# Margin comments on the stressed donor ground state

**The lines under comment.** A donor sits on a site of tetrahedral symmetry in a cubic semiconductor whose conduction band has six equivalent valleys, two on each cubic axis. Without stress, its lowest orbital states are a singlet $A_1$, a doublet $E$ at the energy $W>0$ above it, and a triplet $T_2$ at $W_T>0$ above it. Compression along [100] raises the four valleys on [010] and [001] above the two on [100] by $D\ge 0$. With

$$s=\sqrt{W^2-\tfrac23WD+D^2},$$

the ground-state energy and the hyperfine constant are

$$\varepsilon=\tfrac12\left[W-\tfrac D3-s\right],\qquad \frac{A}{A_0}=\frac12\left[1+\frac{W-D/3}{s}\right].$$

For $D/W\to\infty$ the ratio $A/A_0$ tends to $1/3$, and the binding energy $B$ falls from its unstressed value $B_0$ to $B_0-2W/3$.

**Conventions and premises.**

- The energy $\varepsilon$ is counted from the unstressed $A_1$ level, after the mean shift of the six valleys has been subtracted from all levels and band edges.
- The donor states are combinations $\sum_j\alpha_j|j\rangle$ of six orthonormal valley functions with one envelope orbital each. Higher orbitals and spin-orbit coupling are left out.
- Stress shifts each valley function by the same energy as its band edge. It leaves the envelopes and the coupling between valleys unchanged.
- Components are listed in the order $x,\bar x,y,\bar y,z,\bar z$, where $x$ is the [100] axis and the bar marks the opposite valley.

## Problem 1. Beside "the valleys split by $D$"

A uniaxial compressive stress of magnitude $P$ acts along $x$. Valley $j$ shifts by $U_j=\Xi_d\,(e_{xx}+e_{yy}+e_{zz})+\Xi_u e_{jj}$, where $e_{jj}$ is the strain along the axis of the valley and $\Xi_u>0$. Find $D$, and show how the splitting is shared between the two groups of valleys.

**Solution.** Tensile stress and extension count as positive, so the stress along $x$ is $-P$, and the side faces are free. By symmetry $e_{yy}=e_{zz}$. Hooke's law for a cubic crystal gives

$$C_{11}e_{xx}+2C_{12}e_{yy}=-P,\qquad C_{12}e_{xx}+(C_{11}+C_{12})e_{yy}=0 .$$

Subtracting the second equation from the first leaves $(C_{11}-C_{12})(e_{xx}-e_{yy})=-P$. The term with $\Xi_d$ is common to all valleys and cancels in the difference:

$$D=U_y-U_x=\Xi_u(e_{yy}-e_{xx})=\frac{\Xi_uP}{C_{11}-C_{12}} .$$

The mean shift is $\bar U=(2U_x+4U_y)/6=U_x+2D/3$. Hence

$$U_x-\bar U=-\tfrac23D,\qquad U_y-\bar U=U_z-\bar U=+\tfrac13D .$$

The shares are unequal because two valleys balance four. The mean shift moves donor levels and band edges together, so it drops out of the binding energy.

## Problem 2. Beside "one splitting, $W$, is enough"

The coupling between valleys at the donor could contain many matrix elements. Show that symmetry leaves three, and express $W$ and $W_T$ by them.

**Solution.** Choose the phases of the valley functions so that the operations of the tetrahedral group permute them without signs. These operations carry any valley into any other, any opposite pair into any other opposite pair, and any ordered perpendicular pair into any other. The matrix therefore has one diagonal element $e_0$, one element $-g$ between opposite valleys, and one element $-k$ between perpendicular valleys. Since a pair can also be carried into its own reverse, each element equals its complex conjugate and is real.

Multiplying the matrix into the following vectors returns each of them with the factor shown:

| State | Components | Energy |
|---|---|---|
| $A_1$ | $(1,1,1,1,1,1)/\sqrt6$ | $e_0-g-4k$ |
| $E$, first partner | $(2,2,-1,-1,-1,-1)/\sqrt{12}$ | $e_0-g+2k$ |
| $E$, second partner | $(0,0,1,1,-1,-1)/2$ | $e_0-g+2k$ |
| $T_2$, partner on $x$ | $(1,-1,0,0,0,0)/\sqrt2$ | $e_0+g$ |

The other two $T_2$ partners have the same form on $y$ and $z$. The differences are

$$W=6k,\qquad W_T=2g+4k=\tfrac23W+2g .$$

The coupling $g$ between opposite valleys shifts $A_1$ and $E$ equally. It cancels in $W$ and survives in $W_T$. A problem that involves $A_1$ and $E$ alone therefore needs the single parameter $W$.

## Problem 3. Beside "diagonalise the two-by-two matrix"

Explain why six states reduce to two, and where the term $-D/3$ and the square root come from.

**Solution.** The stress along $x$ treats $x$ and $\bar x$ alike, and it treats the four valleys $y,\bar y,z,\bar z$ alike. Both the stress and the donor coupling therefore map the space spanned by

$$|a\rangle=(1,1,0,0,0,0)/\sqrt2,\qquad |b\rangle=(0,0,1,1,1,1)/2$$

into itself. The singlet and the first partner of the doublet, written $|\theta\rangle$, lie in this space:

$$|A_1\rangle=\frac{|a\rangle+\sqrt2\,|b\rangle}{\sqrt3},\qquad |\theta\rangle=\frac{\sqrt2\,|a\rangle-|b\rangle}{\sqrt3}.$$

The stress energy is $-2D/3$ in $|a\rangle$ and $+D/3$ in $|b\rangle$. Its matrix elements follow by weighting:

$$\langle A_1|U|A_1\rangle=\tfrac13\left(-\tfrac23D\right)+\tfrac23\left(\tfrac13D\right)=0,$$

$$\langle\theta|U|\theta\rangle=\tfrac23\left(-\tfrac23D\right)+\tfrac13\left(\tfrac13D\right)=-\tfrac13D,$$

$$\langle A_1|U|\theta\rangle=\tfrac{\sqrt2}{3}\left(-\tfrac23D-\tfrac13D\right)=-\tfrac{\sqrt2}{3}D .$$

The singlet has no first-order shift because it samples all six valleys equally. The term $-D/3$ is the first-order shift of $|\theta\rangle$, which has two thirds of its weight in the lowered pair. In the basis $(A_1,\theta)$,

$$H=\begin{pmatrix}0&-\tfrac{\sqrt2}{3}D\\[2pt]-\tfrac{\sqrt2}{3}D&W-\tfrac13D\end{pmatrix}.$$

The discriminant of its characteristic equation is

$$\left(W-\tfrac D3\right)^2+4\cdot\tfrac29D^2=W^2-\tfrac23WD+\tfrac19D^2+\tfrac89D^2=s^2 .$$

The lower root is the stated $\varepsilon$. Completing the square the other way gives $s^2=(D-W/3)^2+\tfrac89W^2$. The two roots therefore stay apart by at least $\tfrac{2\sqrt2}{3}W$ and never cross.

## Problem 4. Beside "the hyperfine constant measures the $A_1$ content"

Let the contact interaction be proportional to the electron density at the donor nucleus. Derive $A/A_0$, its limit, and its behaviour in between.

**Solution.** By symmetry and the phase choice of Problem 2, each valley function has the same value $\Phi$ at the nucleus. The amplitude there is $\Phi\sum_j\alpha_j$: the amplitudes are added first and squared afterwards. For $A_1$ the sum is $\sqrt6$, so

$$\frac A{A_0}=\frac16\left|\sum_j\alpha_j\right|^2 .$$

The components of $|\theta\rangle$ add to zero. With the ground state written as $\cos\varphi\,|A_1\rangle+\sin\varphi\,|\theta\rangle$, the ratio is $A/A_0=\cos^2\varphi$.

The energy of this trial state is

$$\tfrac12\left(W-\tfrac D3\right)(1-\cos2\varphi)-\tfrac{\sqrt2}{3}D\sin2\varphi .$$

It is smallest when the vector $(\cos2\varphi,\sin2\varphi)$ points along $\left(W-\tfrac D3,\tfrac{2\sqrt2}{3}D\right)$, whose length is $s$. Therefore

$$\cos2\varphi=\frac{W-D/3}{s},\qquad \sin2\varphi=\frac{2\sqrt2\,D}{3s},$$

and $\cos^2\varphi=\tfrac12(1+\cos2\varphi)$ is the stated ratio.

For $D/W\to\infty$, $s/D\to1$ and $\cos2\varphi\to-\tfrac13$, which gives $A/A_0\to\tfrac13$. The same number follows by counting. The state becomes $|a\rangle$, whose two components $1/\sqrt2$ add to $\sqrt2$, and $2/6=1/3$.

Differentiation gives

$$\frac{d}{dD}\frac A{A_0}=-\frac{4WD}{9s^3}.$$

The ratio thus falls steadily for $D>0$, and each value between 1 and $1/3$ belongs to one $D$. Its slope vanishes at $D=0$, and for small $D/W$ the leading change is $A/A_0\simeq1-2D^2/(9W^2)$. At $D=3W$ the diagonal elements of $H$ coincide, and the ratio is $1/2$.

## Problem 5. Beside "the binding energy falls by $2W/3$"

The level $\varepsilon$ goes down under compression, yet the donor binds less strongly. Resolve this, and find the binding energy at any $D$.

**Solution.** The binding energy is counted from the lowest band edge, which stress lowers by $2D/3$. Before stress the edge lies $B_0$ above the $A_1$ level. Hence

$$B=\left(B_0-\tfrac23D\right)-\varepsilon=B_0-\delta,\qquad \delta=\varepsilon+\tfrac23D=\tfrac12\left[W+D-s\right].$$

The loss $\delta$ is positive for $D>0$, because $(W+D)^2-s^2=\tfrac83WD>0$. The edge descends further than the level does.

Adding $2D/3$ to $H$ puts the matrix in a form that shows the cause:

$$H+\tfrac23D=W\,|\theta\rangle\langle\theta|+D\,|b\rangle\langle b| .$$

The first term charges $W$ for leaving the singlet. The second charges $D$ for occupying the upper valleys. Since $|\langle\theta|b\rangle|^2=\tfrac13$, no state in this space avoids both charges. The trace is $W+D$ and the determinant is $WD\left(1-\tfrac13\right)=\tfrac23WD$. The product of the two roots equals the determinant, so the lower one can also be written as

$$\delta=\frac{4WD/3}{W+D+s}.$$

For $D/W\to\infty$ the denominator approaches $2D$, and $\delta\to2W/3$. The next term in the expansion gives $\delta\simeq\tfrac23W-2W^2/(9D)$. In this limit the electron occupies $|a\rangle$, whose weight in $|\theta\rangle$ is $2/3$. The same weight gives the two limits: the contact density loses two thirds, and the binding energy loses two thirds of $W$.

The step from one weight to two limits is illustrated by plotting the loss of binding energy, $\delta/W$, and the lost fraction of the contact density, $1-A/A_0$, against $D/W$ under compression; in these scaled variables no other parameter remains. Both curves rise towards $2/3$. The binding energy responds linearly from the start, while the contact density begins with zero slope and stays behind.

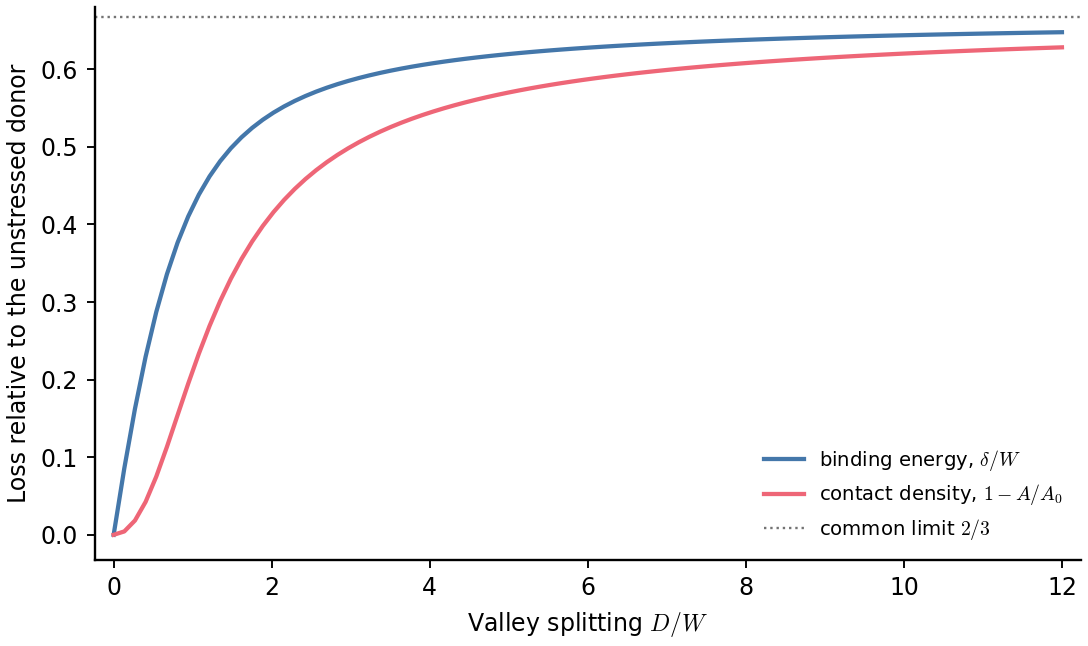

The expression for $\delta$ is unchanged when $W$ and $D$ are exchanged. The limit $2W/3$ at large $D$ is therefore the counterpart of the initial loss $2D/3$ at small $D$. By the Hellmann–Feynman theorem, the derivatives of $\delta$ are the weights of the two charged states:

$$\frac{\partial\delta}{\partial W}=1-\frac A{A_0},\qquad \frac{\partial\delta}{\partial D}=\frac12\left[1-\frac{D-W/3}{s}\right].$$

The second is positive because $s>|D-W/3|$. The loss therefore rises steadily towards $2W/3$ and stays below it at finite $D$. If $B_0>2W/3$, the state remains below the band edge at every $D$.

## Problem 6. Beside "this is the ground state"

The reduction to two states ignores four others. Find the condition under which none of them becomes the ground state under compression.

**Solution.** Count all energies from the lowered band edge. The omitted states remain eigenstates, because each has its weight in valleys that shift equally.

| State | Energy above the stressed $A_1$-type reference |
|---|---|
| Lower mixed state | $\delta$ |
| Upper mixed state | $W+D-\delta$ |
| $T_2$ partner on $x$ | $W_T$ |
| $T_2$ partners on $y$ and $z$ | $W_T+D$ |
| Second partner of $E$ | $W+D$ |

The reference in the table lies $B_0$ below the lowered band edge. The competitor is the $T_2$ partner on $x$, since it follows the edge without paying $D$. As $\delta$ rises towards $2W/3$ without reaching it, the mixed state remains lowest at all finite $D$ if and only if

$$W_T\ge\tfrac23W .$$

By Problem 2 this means $g\ge0$. The parameter that cancelled in the two-state problem returns in its condition of validity.

For $0<W_T<2W/3$ the levels cross. Inserting $\delta=W_T$ into $\delta^2-(W+D)\delta+\tfrac23WD=0$ gives the crossing at

$$D_*=\frac{W_T(W-W_T)}{\tfrac23W-W_T}.$$

Beyond $D_*$ the ground state has components $(1,-1,0,0,0,0)/\sqrt2$. They add to zero, so its contact density vanishes.

## Problem 7. Beside "compression"

Find what changes in the two limits when the stress is tensile and $W_T\ge W/3$.

**Solution.** Tension reverses the sign of $D$. Put $D=-q$ with $q>0$. The matrix $H$ and its lower root keep their form, with $s=\sqrt{W^2+\tfrac23Wq+q^2}$. The lowest band edge now belongs to the four valleys on $y$ and $z$, and it has moved by $-q/3$. For the lower mixed state the loss of binding energy is therefore

$$\varepsilon+\tfrac13q=\tfrac12\left[W+q-s\right]\to\tfrac13W .$$

Its derivative with respect to $q$ is $\tfrac12\left[1-(q+W/3)/s\right]$, which is positive because $s^2=(q+W/3)^2+\tfrac89W^2$. The loss thus rises towards $W/3$ without reaching it. Counted in the same way, the $T_2$ partners on $y$ and $z$ lie at $W_T$, the one on $x$ at $W_T+q$, and the second partner of $E$ at $W$. Since $W_T\ge W/3$, the mixed state is the ground state at every finite tension.

The hyperfine ratio becomes

$$\frac A{A_0}=\frac12\left[1+\frac{W+q/3}{s}\right]\to\frac23 .$$

Both limits follow from the state $|b\rangle$, which has weight $2/3$ in $A_1$ and $1/3$ in $|\theta\rangle$. The limits $1/3$ and $2W/3$ thus belong to compression, where two valleys remain in place of four.

## Problem 8. Antimony in silicon

Apply the model to Si:Sb with the given splitting $W=$ 12 meV. Use $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa for silicon (compiled values, Oses 2018, temperature not stated). Take an assumed deformation potential $\Xi_u=$ 9 eV and an assumed triplet energy $W_T=$ 10 meV.

1. Find the level, the loss of binding energy and the hyperfine ratio at compressive stresses of 0.1, 0.4 and 1.6 GPa.
2. Find the stress that halves the hyperfine constant.
3. A made-up reading under compression is $A/A_0=$ 0.7. Find $D$ and the loss of binding energy without using $\Xi_u$.

**Solution.** The condition of Problem 6 is met, because $2W/3=$ 8 meV lies below the assumed $W_T$. The mixed state is the ground state at every compression in this model.

**Part 1.** The stress enters through $D=\Xi_uP/(C_{11}-C_{12})$. The formulas for $\varepsilon$, $\delta$ and $A/A_0$ then give:

| $P$ (GPa) | $D$ (meV) | $\varepsilon$ (meV) | $\delta=B_0-B$ (meV) | $A/A_0$ |
|---|---|---|---|---|
| 0.1 | 8.85 | −1.63 | 4.27 | 0.868 |
| 0.4 | 35.4 | −16.6 | 7.01 | 0.503 |
| 1.6 | 142 | −86.6 | 7.77 | 0.373 |

The level $\varepsilon$ descends from row to row while the loss $\delta$ grows, as Problem 5 requires. The limits for large stress are $\delta\to$ 8 meV and $A/A_0\to1/3$.

**Part 2.** The ratio is $1/2$ at $D=3W$. The required stress is

$$P_{1/2}=\frac{3W(C_{11}-C_{12})}{\Xi_u},$$

which is 0.407 GPa. There $s=2\sqrt2\,W$ and $\delta=(2-\sqrt2)W$, or 7.03 meV. This is a fraction 0.879 of the limiting loss.

**Part 3.** Write $r=A/A_0$. Then $\cos2\varphi=2r-1$, and under compression $\sin2\varphi=2\sqrt{r(1-r)}$. Dividing the two expressions of Problem 4 gives

$$\left(W-\tfrac D3\right)\sin2\varphi=\tfrac{2\sqrt2}{3}D\cos2\varphi .$$

Solving for $D$,

$$D=\frac{3W\sqrt{r(1-r)}}{\sqrt{r(1-r)}+\sqrt2\,(2r-1)},\qquad \tfrac13<r\le1 .$$

The reading gives $D=$ 16.1 meV and $\delta=$ 5.77 meV. These two values rest on $W$, the reading and the premises of the model. Converting $D$ to stress brings in the assumed $\Xi_u$ and gives $P=$ 0.182 GPa.